# Elastic tunnelling front in a gate oxide: the flat-barrier assumption

## Statement

Let holes tunnel elastically from a semiconductor into oxide traps at depth $x$ behind the interface. If the barrier has the same height $\phi$ at every depth, the trap time constant is $\tau=\tau_0e^{2\kappa x}$, and after a time $t$ the filling front stands at

$$x_0(t)=\frac{1}{2\kappa}\ln\frac{t}{\tau_0},\qquad \kappa=\frac{\sqrt{2m\phi}}{\hbar}.$$

It advances by $\ln 10/(2\kappa)$ per decade of time. The assumption examined here is the flat barrier, that is, zero electric field in the oxide.

A uniform oxide field $F$ tilts the barrier. With $f=qF$, the front moves to

$$x_m=x_0+\frac{f x_0^2}{4\phi}+O(f^2),$$

and its advance per decade becomes

$$\frac{dx_m}{d\log_{10}t}=\frac{\ln 10}{2\kappa}\left(1+\frac{f x_0}{2\phi}+O(f^2)\right).$$

To first order in $f$, the relative correction to the advance is twice the relative correction to the depth. A field that drives holes into the oxide carries the front deeper and makes it accelerate on a logarithmic time axis.

## Conventions and premises

The interface lies at $x=0$, and $x$ increases towards the gate. $F$ is the field component along $+x$, and $q>0$ is the elementary charge. A negative gate bias that drives holes out of the semiconductor corresponds to $F>0$. Hole energy is counted upwards, so the barrier seen by a hole of fixed total energy is

$$\phi(x)=\phi-fx.$$

Here $\phi$ is the barrier at the interface, measured from the energy of the tunnelling hole, and $m$ is the tunnelling mass of the hole in the oxide.

The remaining premises are these:

- The motion is one-dimensional, and $m$ is independent of energy.
- The field is uniform and constant in time; the trapped charge does not change it.
- Traps resonant with the hole energy exist at every depth considered.
- The traps are empty at $t=0$, capture at the rate $1/\tau(x)$ and do not emit.
- The prefactor $\tau_0$ depends neither on depth nor on field. The last section adds the change of the wave amplitude with depth, at fixed interface amplitude.

The front is defined by $\tau(x_m)=t$. Under these premises the filled fraction of resonant traps at depth $x$ is $1-e^{-t/\tau(x)}$, which equals $1-1/e$ at the front.

## Size for holes entering GeO₂ from Ge

The following is a model of a Ge/GeO₂ gate stack. Its hole barrier of 3.5 eV, its tunnelling mass of 0.4 free-electron masses and its prefactor $\tau_0$ = 10⁻¹⁰ s are assumed. The oxide is 5 nm thick and carries a field of 0.3 V/nm directed towards the gate. All results below belong to this model.

The decay constant is $\kappa$ = 6.06 nm⁻¹, and the flat barrier gives an advance of 0.190 nm per decade. The table compares the flat-barrier depth, the first correction and the closed form derived below.

| Time (s) | Flat barrier $x_0$ (nm) | First correction (nm) | Closed form $x_m$ (nm) |
|---|---|---|---|
| 0.001 | 1.33 | 0.0379 | 1.37 |
| 1 | 1.90 | 0.0773 | 1.99 |
| 1000 | 2.47 | 0.131 | 2.62 |

At the longest time, the first correction to the depth is 5.29 percent of $x_0$. The corresponding first correction to the advance per decade is 10.6 percent. The closed form gives a local advance of 0.216 nm per decade.

The same effect can be stated as a time. The depth that the flat formula assigns to 1000 s is reached after 193 s in the tilted barrier.

## Where the assumption enters

In the WKB approximation the hole probability density inside the barrier carries the exponential factor $e^{-S(x)}$, with

$$S(x)=2\int_0^x\frac{\sqrt{2m\,\phi(x')}}{\hbar}\,dx'.$$

The capture rate is proportional to this factor, hence

$$\tau(x)=\tau_0e^{S(x)}.$$

For $\phi(x')=\phi$, the square root leaves the integral and $S=2\kappa x$. This is the step at which the flat barrier enters. It turns the front condition $S(x_m)=\ln(t/\tau_0)$ into a linear equation for the depth.

Elasticity fixes the total energy of the hole, but it does not fix the distance from that energy to the local oxide band edge. In a field this distance is $\phi-fx$. Traps filled at different depths therefore have different energies relative to the oxide valence band.

## Derivation of the correction

Insert the tilted barrier:

$$S(x)=2\kappa\int_0^x\sqrt{1-\frac{f x'}{\phi}}\,dx'
=\frac{4\kappa\phi}{3f}\left[1-\left(1-\frac{fx}{\phi}\right)^{3/2}\right].$$

This holds up to the classical turning point $x=\phi/f$ when $f>0$. Expansion of the integrand to first order gives

$$S(x)=2\kappa x-\frac{\kappa f x^2}{2\phi}+O(f^2).$$

The second term multiplies the time constant at fixed depth by the factor $\exp[-\kappa f x^2/(2\phi)]$ to this order in the exponent.

For the front, set $S(x_m)=\ln(t/\tau_0)=2\kappa x_0$. The closed expression for $S$ then gives

$$\left(1-\frac{f x_m}{\phi}\right)^{3/2}=1-\frac{3f x_0}{2\phi},$$

and therefore

$$x_m=\frac{\phi}{f}\left[1-\left(1-\frac{3f x_0}{2\phi}\right)^{2/3}\right].$$

For $f>0$, the front lies before the turning point if $3fx_0/(2\phi)<1$. In the model this quantity is 0.317 at the longest time, and the front is still inside the oxide.

With $u=3fx_0/(2\phi)$, the binomial series is

$$(1-u)^{2/3}=1-\frac{2u}{3}-\frac{u^2}{9}-\frac{4u^3}{81}-\dots$$

Substitution yields

$$x_m=x_0+\frac{f x_0^2}{4\phi}+\frac{f^2x_0^3}{6\phi^2}+O(f^3).$$

The term linear in $f$ is the stated correction. The quadratic term amounts to 0.0184 nm at the longest time in the model, less than the linear term of 0.131 nm.

Written in terms of time, the linear correction is

$$x_m-x_0=\frac{f}{16\kappa^2\phi}\left(\ln\frac{t}{\tau_0}\right)^2+O(f^2).$$

It grows with the square of the logarithm, whereas $x_0$ grows with its first power. For $f<0$ the linear correction changes sign: the barrier rises with depth and the front is retarded, provided that the interface still supplies holes at the same energy.

## Advance per decade and the apparent barrier

Differentiate the front condition $S(x_m)=\ln(t/\tau_0)$ with respect to $\ln t$. Since $dS/dx=2\kappa\sqrt{1-fx/\phi}$,

$$\frac{dx_m}{d\log_{10}t}
=\frac{\ln10}{2\kappa\sqrt{1-fx_m/\phi}}
=\frac{\ln10}{2\kappa}\left(1-\frac{3fx_0}{2\phi}\right)^{-1/3}.$$

Expansion of the last factor gives $1+fx_0/(2\phi)+O(f^2)$, as stated at the start.

The closed-form advance per decade rises ever further above the constant flat-barrier value as time passes. The figure shows both against time, together with the first-order result, for the Ge/GeO₂ model with $F$ = 0.3 V/nm, $\phi$ = 3.5 eV, $m$ = 0.4 free-electron masses and $\tau_0$ = 10⁻¹⁰ s held fixed. The first-order result is a straight line on the logarithmic time axis and falls increasingly below the closed form at late times.

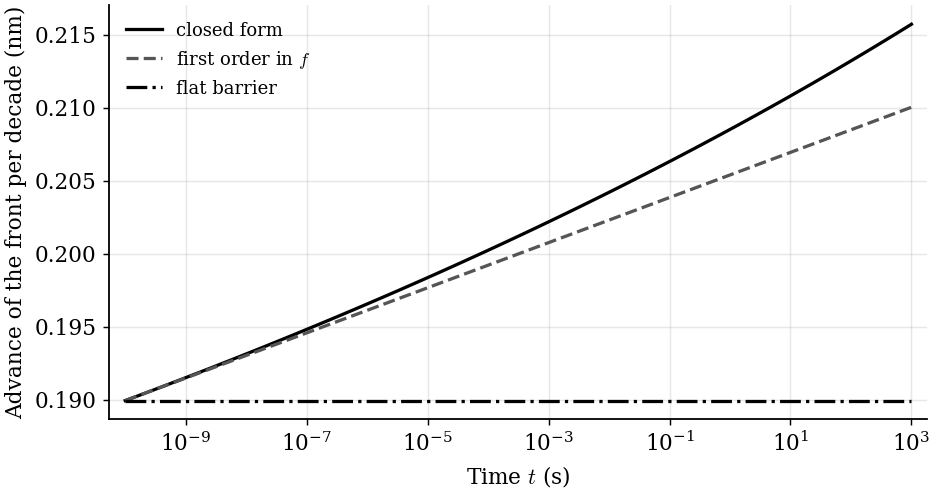

This result shows what the flat formula returns when it is applied to a measured advance $s$ per decade. The formula assigns the decay constant $\kappa_{\rm app}=\ln10/(2s)$ and thus the barrier

$$\phi_{\rm app}=\frac{\hbar^2\kappa_{\rm app}^2}{2m}=\phi-fx_m.$$

The apparent barrier is the local barrier at the front, and not the barrier at the interface. In the model it is 2.71 eV at the longest time, compared with the assumed interface value of 3.5 eV.

## A further first-order term: the wave amplitude

The WKB exponent leaves out the change of the wave amplitude with depth. This change also has a part linear in $f$, which follows from the Schrödinger equation in the barrier,

$$\psi''=\kappa^2\left(1-\frac{fx}{\phi}\right)\psi.$$

Take the branch that decays into the oxide and hold its interface amplitude $\psi(0)$ fixed. Write $\psi=\psi(0)e^{-\kappa x}[1+(f/\phi)g(x)]$ with $g(0)=0$. The terms linear in $f$ require

$$g''-2\kappa g'=-\kappa^2x.$$

The solution without an exponentially growing part is

$$g(x)=\frac{\kappa x^2+x}{4}.$$

If the capture rate is proportional to $|\psi(x)|^2$, the time constant obeys

$$\ln\frac{\tau}{\tau_0}=2\kappa x-\frac{f}{2\phi}\left(\kappa x^2+x\right)+O(f^2).$$

The term in $x^2$ reproduces the WKB result; the term in $x$ comes from the amplitude. Setting $\tau=t$ and solving to first order gives

$$x_m-x_0=\frac{fx_0^2}{4\phi}\left(1+\frac{1}{\kappa x_0}\right)+O(f^2)
=\frac{fx_0^2}{4\phi}\left(1+\frac{2}{\ln(t/\tau_0)}\right)+O(f^2).$$

The amplitude thus adds the fraction $2/\ln(t/\tau_0)$ to the linear shift. At the longest time in the model this fraction is 6.68 percent, or 0.00873 nm. With the interface amplitude held fixed, the linear shift is then 0.139 nm, and its leading part for large $\ln(t/\tau_0)$ is the term $fx_0^2/(4\phi)$ from the tilted exponent.